# Appendix: A wrong undercut from a temperature-independent desorption flux, and its correction

The estimate in Section A.2 is **wrong**. It fixes the thermal desorption flux of CO on a cold wafer and carries that value unchanged to a warmer one. It thereby accepts a polymer etch that violates its undercut tolerance.

## A.1 Model and inputs

A masked model film of organic low-k polymer is etched in an oxygen plasma with 100 eV ions at a wafer temperature $T_w$ = 293.15 K (20 °C). The trench depth is $h$ = 200 nm, and the undercut of each wall may not exceed $u_{\max}$ = 5 nm. The results hold under these premises:

1. A fraction $\theta$ of the surface carbon sites is oxidised. Oxygen atoms arrive with flux $J_O$ and stick with probability $s$ on free sites. They do not stick on oxidised sites.
2. An oxidised site leaves as one CO molecule and exposes a free site. On a fully oxidised surface the thermal desorption flux is $K$ and the ion-induced flux is $YJ_i$, with ion flux $J_i$ and yield $Y$. These two channels set the recession of the film, whose carbon number density is $n_C$.
3. Ions strike the trench floor and miss the walls. Floor and walls share the same oxygen flux and temperature. The mask does not erode, and the etch stops at depth $h$.
4. The quantities $s$, $Y$, $J_O$, $J_i$ and $n_C$ are independent of time and wafer temperature.

The assumed parameters are $s$ = 0.1, $Y$ = 3 at the stated ion energy, $J_O$ = 1.0 × 10¹⁸ cm⁻² s⁻¹, $J_i$ = 1.0 × 10¹⁶ cm⁻² s⁻¹ and $n_C$ = 5.0 × 10²² cm⁻³. The two wall-rate readings used below are made up. All numerical results therefore belong to the model. We abbreviate $A=sJ_O$ and $B=YJ_i$.

## A.2 The wrong attempt

In the steady state, oxidation of free sites balances removal of oxidised ones:

$$A(1-\theta)=\theta(K+B),\qquad \theta=\frac{A}{A+K+B}. \tag{A1}$$

Each departing CO removes one carbon atom, so the floor recedes at $\theta(K+B)/n_C$. Setting $B=0$ gives the wall rate. The vertical and lateral rates are

$$R_v=\frac{1}{n_C}\frac{A(K+B)}{A+K+B},\qquad R_l=\frac{1}{n_C}\frac{AK}{A+K}. \tag{A2}$$

The top of the wall is exposed for the whole etch time $h/R_v$, so its undercut is

$$u=h\frac{R_l}{R_v}=h\left[1-\frac{AB}{(A+K)(B+K)}\right]. \tag{A3}$$

A calibration run at $T_0$ = 250 K reads a lateral rate of 0.02 nm/s. Solving the second of Eqs. (A2) for $K$,

$$K=\frac{n_CR_l}{1-n_CR_l/A}, \tag{A4}$$

gives $K_0$ = 1.00 × 10¹⁴ cm⁻² s⁻¹. The attempt now treats this flux as a constant of the polymer:

$$K(T)=K_0\quad\text{at every wafer temperature (wrong)}. \tag{A5}$$

Equations (A2) and (A3) then give $R_v$ = 4.63 nm/s and $R_l$ = 0.0200 nm/s at $T_w$. The **wrong answer** is an undercut of 0.864 nm, within the tolerance.

## A.3 The symptom

With Eq. (A5), temperature appears nowhere in the rates. The attempt thus predicts the same lateral rate for a second run in the same plasma at $T_1$ = 270 K. That run reads 0.1 nm/s.

No change in oxygen supply between the runs can rescue the prediction. For any positive $A$, a flux frozen at $K_0$ imposes the ceiling

$$R_l=\frac{K_0}{n_C}\,\frac{A}{A+K_0}<\frac{K_0}{n_C}, \tag{A6}$$

which is the rate of a fully oxidised wall. The second reading is 5.0 times this ceiling. The ion flux and yield cannot account for the excess either, since neither enters $R_l$. The wall is losing carbon faster than the supposed desorption flux can carry it away.

Applied to the second reading, Eq. (A4) gives $K_1$ = 5.03 × 10¹⁴ cm⁻² s⁻¹. Replacing $K_0$ by $K_1$ raises the floor rate by 1.0 %, while the wall rate rises by a factor of 5.0. The fault therefore shows far more strongly in the undercut than in the etched depth.

## A.4 The faulty line

The faulty line is Eq. (A5). Equations (A1)–(A4) are balances at a single temperature and remain valid when $K$ takes its value at that temperature. The calibration determines $K(T_0)$ and contains no information about $dK/dT$. Thermal desorption is an activated step, so its flux changes with wafer temperature even when every flux from the plasma is held fixed.

## A.5 The mended derivation

Let there be $N_s$ sites per unit area, and let each oxidised site desorb by first-order Arrhenius kinetics with attempt frequency $\nu$ and barrier $E_d$. Take all three to be independent of temperature and coverage. With $k_\mathrm{B}$ the Boltzmann constant,

$$K(T)=N_s\nu\,e^{-E_d/k_\mathrm{B}T}=K_0\exp\left[\frac{E_d}{k_\mathrm{B}}\left(\frac1{T_0}-\frac1T\right)\right]. \tag{A7}$$

At fixed temperature the site balance is

$$N_s\frac{d\theta}{dt}=A(1-\theta)-\theta\,[K(T)+B]. \tag{A8}$$

This linear equation relaxes exponentially to the coverage of Eq. (A1), with time constant $N_s/(A+K+B)$. On floor and wall alike the time constant is below $N_s/A$, which is 0.010 s for an assumed $N_s$ = 1.0 × 10¹⁵ cm⁻². The steady rate law is

$$\boxed{R_v(T)=\frac{1}{n_C}\,\frac{sJ_O\,[K(T)+YJ_i]}{sJ_O+K(T)+YJ_i}} \tag{A9}$$

and $R_l(T)$ follows by setting $J_i=0$. The two readings fix the barrier:

$$E_d=\frac{k_\mathrm{B}\ln(K_1/K_0)}{1/T_0-1/T_1}. \tag{A10}$$

Its value is 0.469 eV, and Eq. (A7) gives $K(T_w)$ = 2.47 × 10¹⁵ cm⁻² s⁻¹. The etch then lasts 40.8 s, more than a thousand relaxation times, which supports the use of steady coverages.

The unequal responses of floor and wall follow from their apparent activation energies, defined by $E=-\partial\ln R/\partial(1/k_\mathrm{B}T)$. Differentiating Eqs. (A2) with Eq. (A7) gives

$$E_v=E_d\,\frac{A}{A+K+B}\,\frac{K}{K+B},\qquad E_l=E_d\,\frac{A}{A+K}. \tag{A11}$$

Each is the barrier multiplied by the local coverage and by the thermal share of the removal flux. That share is unity on the wall and 7.61 % on the floor at $T_w$. Hence $E_l$ = 0.458 eV, whereas $E_v$ = 0.0270 eV. The wrong attempt sets both to zero.

## A.6 Size of the error

At $T_w$ the two calculations compare as follows.

| Quantity | Wrong, Eq. (A5) | Mended, Eq. (A7) | Mended / wrong |
|---|---|---|---|
| $K$ (cm⁻² s⁻¹) | 1.00 × 10¹⁴ | 2.47 × 10¹⁵ | 24.7 |
| $R_v$ (nm/s) | 4.63 | 4.90 | 1.06 |
| $R_l$ (nm/s) | 0.0200 | 0.482 | 24.1 |
| Undercut $u$ (nm) | 0.864 | 19.7 | 22.8 |

By Eq. (A3), $u$ increases monotonically with $K$, and for $E_d>0$ the flux $K$ increases with $T$. Freezing $K$ therefore underestimates the undercut above the calibration temperature and overestimates it below.

The same monotonicity sets an upper temperature for the process. With $\rho=u_{\max}/h<1$, the condition $u=u_{\max}$ becomes $K^2+(A+B)K=\rho AB/(1-\rho)$. Its positive root and the corresponding temperature are

$$K_*=\frac12\left[\sqrt{(A+B)^2+\frac{4\rho AB}{1-\rho}}-(A+B)\right],\qquad \frac1{T_*}=\frac1{T_0}-\frac{k_\mathrm{B}}{E_d}\ln\frac{K_*}{K_0}. \tag{A12}$$

These give $K_*$ = 5.89 × 10¹⁴ cm⁻² s⁻¹ and $T_*$ = 272 K. At 20 °C the wrong attempt underestimates the floor rate by 5.6 % and the undercut by a factor of 22.8. The mended undercut of 19.7 nm exceeds the 5 nm tolerance, and the model wafer must be cooled by 21 K to meet it.

The mended undercut climbs through the 5 nm tolerance at $T_*$ = 272 K, while the wrong one stays at 0.864 nm and never signals a limit. Both curves show Eq. (A3) against wafer temperature on a logarithmic undercut scale, with $h$ = 200 nm and the plasma fluxes held fixed. They meet only at the calibration temperature $T_0$ = 250 K, so the calibration run alone could not reveal the fault.

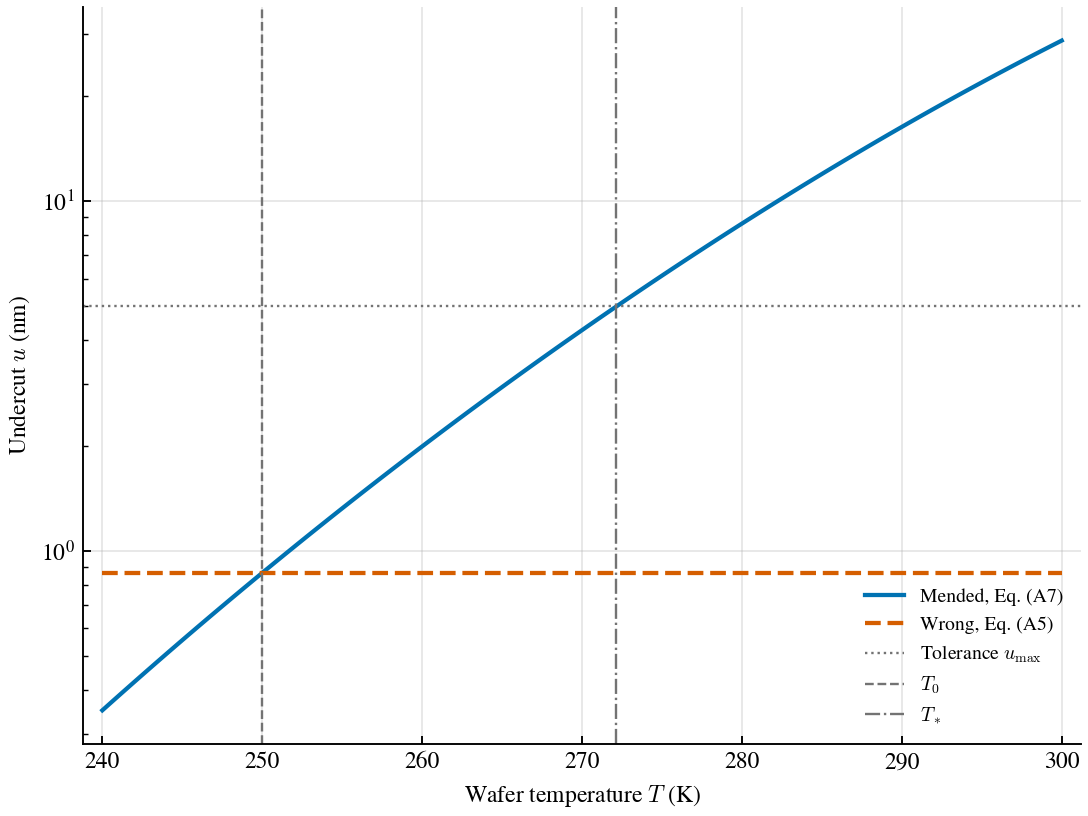

